\section*{Inter-device distance with position-dependent bias}

\textbf{Conventions.} A fingerprint is the string of $N$ bits read from $N$ fixed positions of a memory chip after power-up. Two different chips $A$ and $B$ of the same layout give the bits $x_i$ and $y_i$, with $i=1,\dots,N$. Each chip is powered up and read once. Position $i$ reads 1 with probability $p_i$, which covers both the random choice of chip and the noise of the power-up. The list $p_1,\dots,p_N$ is the profile, and it is common to all chips of the layout. At each position the bits of different chips are independent. The fractional Hamming distance is
\begin{equation}
D=\frac1N\sum_{i=1}^{N}(x_i-y_i)^2 ,
\label{eq:D}
\end{equation}
since $(x_i-y_i)^2$ is 1 for unequal bits and 0 for equal bits. Angle brackets denote the mean over positions, $\langle u\rangle=N^{-1}\sum_i u_i$, and $E$ denotes the expectation over chips and power-ups. The mean and variance of the profile are
\begin{equation}
P=\langle p\rangle ,\qquad W=\langle (p-P)^2\rangle=\langle p^2\rangle-P^2 .
\label{eq:PW}
\end{equation}
The variance carries the divisor $N$, not $N-1$.

\subsection*{Problem 1. One position}

Find the probability $\delta_i$ that two chips disagree at position $i$, and its largest value.

\textbf{Solution.} Disagreement means $(x_i,y_i)=(1,0)$ or $(0,1)$. By independence between the chips, each case has probability $p_i(1-p_i)$. The cases exclude each other, so
\begin{equation}
\delta_i=2p_i(1-p_i)=\frac12-\frac12(1-2p_i)^2 .
\label{eq:delta}
\end{equation}
The second form follows from $(1-2p_i)^2=1-4p_i(1-p_i)$. Its square is non-negative, hence $\delta_i\le 1/2$, with equality at $p_i=1/2$ and nowhere else. Replacing $p_i$ by $1-p_i$ leaves $\delta_i$ unchanged: a bias towards 0 and an equal bias towards 1 cost the same distance.

\subsection*{Problem 2. All positions}

Express $d=E[D]$ by $P$ and $W$. Must the bits within one chip be independent of each other?

\textbf{Solution.} The expectation of the sum in (\ref{eq:D}) is the sum of the expectations, and $E[(x_i-y_i)^2]=\delta_i$. Therefore
\begin{equation}
d=\langle\delta\rangle=2\langle p\rangle-2\langle p^2\rangle .
\end{equation}
Equation (\ref{eq:PW}) gives $\langle p^2\rangle=P^2+W$, and so
\begin{equation}
d=2P(1-P)-2W .
\label{eq:main}
\end{equation}
Linearity of the expectation holds for dependent terms too. Bits within one chip may therefore be correlated without changing $d$. The premises used are the common profile and the independence between chips at each position.

\subsection*{Problem 3. Bounds}

Find the range of $d$. Does a balanced fingerprint, $P=1/2$, guarantee $d=1/2$?

\textbf{Solution.} Completing the square in (\ref{eq:main}) gives
\begin{equation}
d=\frac12-2\left(P-\frac12\right)^2-2W .
\label{eq:square}
\end{equation}
Both subtracted terms are non-negative, so $d\le1/2$. Equality requires $P=1/2$ and $W=0$ together, which means $p_i=1/2$ at every position.

From below, $d$ is a mean of the non-negative terms $\delta_i$, so $d\ge0$. It vanishes when every $p_i$ is 0 or 1; all chips then carry the same string. By (\ref{eq:main}), $d\ge 0$ is the same statement as $W\le P(1-P)$.

Balance alone guarantees nothing within this range. Let $N$ be even, with half of the positions at $p=1/2-s$ and half at $p=1/2+s$, where $0\le s\le1/2$. Then $P=1/2$ and $W=s^2$, so
\begin{equation}
d=\frac12-2s^2 ,
\end{equation}
which runs from $1/2$ down to 0 as $s$ grows.

\subsection*{Problem 4. What the variance term measures}

(a) Let chip $B$ have a different profile $q_i$ with mean $Q$. Find the expected distance. (b) Let both chips have the profile $p_i$ again, but compare position $i$ of $A$ with position $\pi(i)$ of $B$, where $\pi$ is a permutation drawn uniformly and independently of the bits. Find the expected distance.

\textbf{Solution.} (a) The two cases of disagreement have total probability $p_i(1-q_i)+q_i(1-p_i)=p_i+q_i-2p_iq_i$. With the covariance over positions, $C=\langle pq\rangle-PQ$, the mean is
\begin{equation}
d_{AB}=P+Q-2PQ-2C .
\label{eq:cov}
\end{equation}
For $q_i=p_i$ one has $Q=P$ and $C=W$, and (\ref{eq:main}) returns. For the complementary profile $q_i=1-p_i$ the probability of disagreement at position $i$ is $p_i^2+(1-p_i)^2=1-\delta_i$, so
\begin{equation}
d_{AB}=1-d\ge\frac12 .
\label{eq:comp}
\end{equation}
The upper bound of one half thus rests on the common profile.

(b) For fixed $i$, the index $\pi(i)$ is uniform over all $N$ positions. The average of $p_i\,p_{\pi(i)}$ over $\pi$ is $p_iP$, and its mean over $i$ is $P^2$. The average covariance is then zero, and (\ref{eq:cov}) with $Q=P$ gives
\begin{equation}
d_\pi=2P(1-P) .
\end{equation}
The term $2W$ is therefore the distance lost when equal positions are compared: the shared pattern of biases makes the two chips agree more often than their overall fractions of ones imply.

\subsection*{Problem 5. A common mask}

Each chip's string is combined by exclusive-or with the same fixed mask $m_i\in\{0,1\}$. How do $D$, $P$ and $W$ change?

\textbf{Solution.} The masked bit is $x_i'=m_i+(1-2m_i)x_i$, and likewise for $y_i'$. Hence
\begin{equation}
(x_i'-y_i')^2=(1-2m_i)^2(x_i-y_i)^2=(x_i-y_i)^2 .
\end{equation}
$D$ is unchanged for every pair of chips, not merely on average. The profile becomes $p_i'=p_i$ where $m_i=0$ and $p_i'=1-p_i$ where $m_i=1$. Its mean $P'$ and variance $W'$ can differ from $P$ and $W$, but (\ref{eq:main}) holds for both profiles with the same $d$, so
\begin{equation}
W'-W=P'(1-P')-P(1-P) .
\label{eq:mask}
\end{equation}
A mask can balance the ones and zeros. Whatever it adds to $2P(1-P)$ it also adds to $2W$, and the distance between chips stays as it was.

\subsection*{Problem 6. Estimation from a batch}

From $M\ge2$ mutually independent chips, $k_i$ read 1 at position $i$. (a) Find the mean distance $\bar D$ over all pairs of chips, and its expectation. (b) Compare it with (\ref{eq:main}) evaluated on the observed fractions $\hat p_i=k_i/M$. (c) Evaluate both for the made-up counts 0, 1, 4, 5 at four positions of 5 chips.

\textbf{Solution.} (a) At position $i$, $k_i(M-k_i)$ of the $M(M-1)/2$ pairs disagree. Thus
\begin{equation}
\bar D=\frac{2}{M(M-1)}\,\langle k(M-k)\rangle .
\label{eq:batch}
\end{equation}
The count $k_i$ is binomial with $E[k_i]=Mp_i$ and $E[k_i^2]=Mp_i(1-p_i)+M^2p_i^2$. Consequently
\begin{equation}
E[k_i(M-k_i)]=M(M-1)p_i(1-p_i),
\end{equation}
and $E[\bar D]=\langle 2p(1-p)\rangle=d$. The pair average is unbiased.

(b) Let $\hat P$ and $\hat W$ be the mean and variance of the $\hat p_i$ over positions. The algebra of Problem 2 gives
\begin{equation}
2\hat P(1-\hat P)-2\hat W=\frac{2}{M^2}\langle k(M-k)\rangle=\frac{M-1}{M}\,\bar D .
\label{eq:plug}
\end{equation}
The observed fractions scatter about the $p_i$, so that $E[\hat p_i^2]=p_i^2+p_i(1-p_i)/M$. This raises the expectation of $\langle\hat p^2\rangle=\hat P^2+\hat W$ above $\langle p^2\rangle$ unless every $p_i$ is 0 or 1. Multiplication by $M/(M-1)$ removes the bias.

(c) The observed fractions have $\hat P=0.50$ and $\hat W=0.17$. The uncorrected value is 0.16, and the pair average is $\bar D=0.20$.

\subsection*{Problem 7. Spread of a single distance}

Assume now that the pairs $(x_i,y_i)$ at different positions are independent. Find the variance of $D$. What changes if all bits within a chip are copies of one bit?

\textbf{Solution.} The term $(x_i-y_i)^2$ takes the value 1 with probability $\delta_i$ and 0 otherwise, so its variance is $\delta_i(1-\delta_i)$. Variances of independent terms add:
\begin{equation}
\mathrm{Var}\,D=\frac{1}{N}\langle\delta(1-\delta)\rangle=\frac{d(1-d)-V}{N},\qquad V=\langle\delta^2\rangle-d^2 .
\label{eq:var}
\end{equation}
Here $V\ge0$ is the variance of $\delta_i$ over positions, so $\mathrm{Var}\,D\le d(1-d)/N$.

If all bits of a chip are copies of one bit with probability $p$ of being 1, then $D$ is 0 or 1. Its mean is still $d=2p(1-p)$, but its variance is $d(1-d)$, which is $N$ times the value for independent positions with the same $p$. Correlation within a chip leaves the mean alone and acts on the spread.

\subsection*{Problem 8. True-cell and anti-cell blocks}

A true cell reads 1 from a high storage voltage, an anti-cell reads 1 from a low one. In a model DRAM the start-up value is 1 with probability 0.1 in true-cell blocks and 0.9 in anti-cell blocks. The block map is the same on all chips, and anti-cells make up the fraction $f$ of the positions.

(a) Find $P$, $W$ and $d$ for any $f$, and evaluate them for $f=0.25$ and $f=0.5$. (b) Apply the mask that inverts all anti-cell positions. (c) Compare a chip with one whose true-cell and anti-cell blocks are exchanged. (d) For $N=4096$ independent positions, find the mean and standard deviation of the number of differing bits. (e) Which start-up probability in the true cells would give $d=0.4$, if the anti-cells keep the complementary value?

\textbf{Solution.} (a) Write $a=0.1$ for the true cells; the anti-cells then have $1-a=0.9$. In terms of voltage, both types start as high with the same probability $a$. The two-valued profile has
\begin{equation}
P=(1-f)a+f(1-a),\qquad W=f(1-f)(1-2a)^2 .
\label{eq:blocks}
\end{equation}
Since $P-1/2=(1-2a)(f-1/2)$, equation (\ref{eq:square}) becomes
\begin{equation}
d=\frac12-2(1-2a)^2\left[\left(f-\frac12\right)^2+f(1-f)\right] .
\end{equation}
The bracket equals $1/4$ for every $f$, hence
\begin{equation}
d=\frac12-\frac12(1-2a)^2=2a(1-a)=0.18 .
\label{eq:final}
\end{equation}
The fraction of anti-cells drops out. The separate terms do depend on it:
\begin{center}
\begin{tabular}{ccccc}
$f$ & $P$ & $2P(1-P)$ & $2W$ & $d$ \\ \hline
0.25 & 0.30 & 0.42 & 0.24 & 0.18 \\
0.5 & 0.50 & 0.50 & 0.32 & 0.18
\end{tabular}
\end{center}
With equal numbers of both cell types the fingerprint is balanced, and the mean alone would suggest a distance of one half. The block pattern takes away 0.32 of it.

The anti-cell fraction $f$ runs from 0 to 1 in the figure, which shows $2P(1-P)$, $2W$ and their difference $d$ for fixed start-up probabilities 0.1 in true cells and 0.9 in anti-cells. Both terms rise to a maximum at $f=1/2$ and fall again by equal amounts, so $d$ stays level at 0.18.

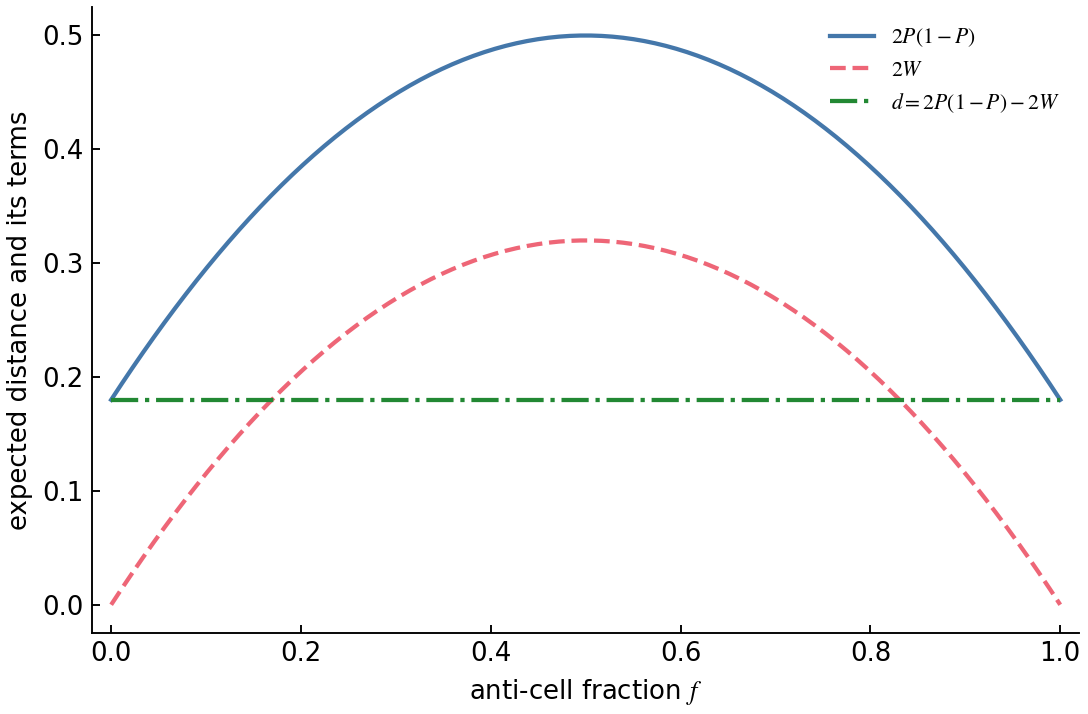

(b) After the mask every position has $p_i'=a$, so $P'=0.1$ and $W'=0$. Equation (\ref{eq:main}) gives $d=2a(1-a)=0.18$ again, as Problem 5 requires. The small distance now shows openly as a shortage of ones.

(c) Exchanging the block types turns $p_i$ into $1-p_i$ on the second chip. Equation (\ref{eq:comp}) gives an expected distance of $1-d=0.82$. This exceeds one half because the two chips no longer share a profile. Such a pair is set apart by its block maps, which are common to all chips of each layout.

(d) All $\delta_i$ are equal, so $V=0$ in (\ref{eq:var}). The number of differing bits $ND$ has
\begin{equation}
E[ND]=Nd=737.3,\qquad \sqrt{\mathrm{Var}(ND)}=\sqrt{Nd(1-d)}=24.6 .
\end{equation}

(e) Solving $2a(1-a)=d$ for the root below one half gives
\begin{equation}
a=\frac{1-\sqrt{1-2d}}{2}=0.276 .
\end{equation}
The true cells could start as 1 with this probability and the anti-cells with probability 0.724, or the other way round. Changing the proportion of the two block types cannot change $d$, because $f$ does not enter (\ref{eq:final}).